The crossing of the upper dashed curve with the $n=2$ level isn't GW recovering a satellite, so I wouldn't use the formula there. Follow both curves through that point and compare the signs of their slopes: the energies coincide at one coupling, then separate again. The dashed curve is still the continuation of the state that starts at $n=1$.

The model is one empty electron level $\varepsilon_0$ coupled with strength $g$ to one oscillator of frequency $\Omega$ ($\hbar=1$). With the electron added, the exact energies are $\varepsilon_0+n\Omega-g^2/\Omega$. One-shot GW gives

$$E-\varepsilon_0=\tfrac12\left[\Omega\mp\sqrt{\Omega^2+4g^2}\right].$$

These are the eigenvalues of a two-state problem: electron with no quantum, electron with one quantum, coupled by $g$. No two-quantum state is included.

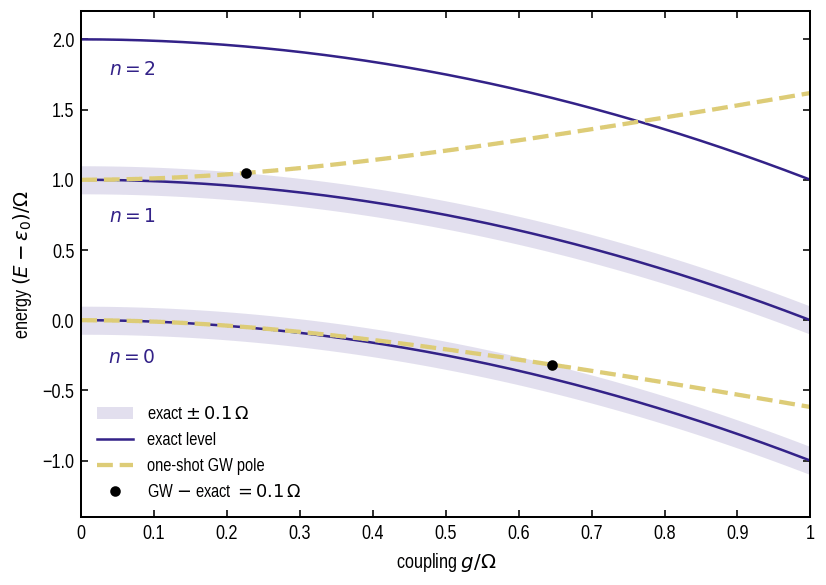

Now look at the left edge, where the upper dashed curve and the $n=1$ level part company. Second-order perturbation theory explains the directions. The zero-quantum state pushes the one-quantum state up by $g^2/\Omega$; the two-quantum state, with matrix element $\sqrt2\,g$, pushes it down by $2g^2/\Omega$. GW keeps only the first push, so it gets the sign of the shift wrong, however weak the coupling.

The lowest level has only the one-quantum state to repel it at this order, and GW includes that. Its error therefore starts at $g^4/\Omega^3$, against $2g^2/\Omega$ for the satellite. That is why the two black dots, which mark the same error, sit so far apart.

You can get the usable range for any tolerance. Call the allowed energy error $\delta\,\Omega$ and set GW minus exact equal to it. The square roots then reduce to

- lowest pole: $(g/\Omega)^2\le\delta+\sqrt{\delta}$
- first satellite: $(g/\Omega)^2\le1+\delta-\sqrt{1+\delta}$

| allowed error | lowest pole, $g/\Omega$ up to | first satellite, $g/\Omega$ up to |
|---|---|---|
| $0.1\,\Omega$ | 0.65 | 0.23 |
| $0.01\,\Omega$ | 0.33 | 0.07 |

The first row is where the dashed curves leave the shaded bands.

These ranges are for energies only. At the lower dot the exact weight of the lowest peak is $e^{-g^2/\Omega^2}\approx0.66$, while GW gives about 0.81.

If you're fitting satellite *spacings*, use the satellite column as your guide. Measure the vertical distance between the two dashed curves above the lower dot: it is about $1.6\,\Omega$, whereas neighbouring solid curves stay $\Omega$ apart at every coupling. So at a coupling where the main peak is off by only $0.1\,\Omega$, an oscillator frequency read from the GW spacing would be about 60% too high.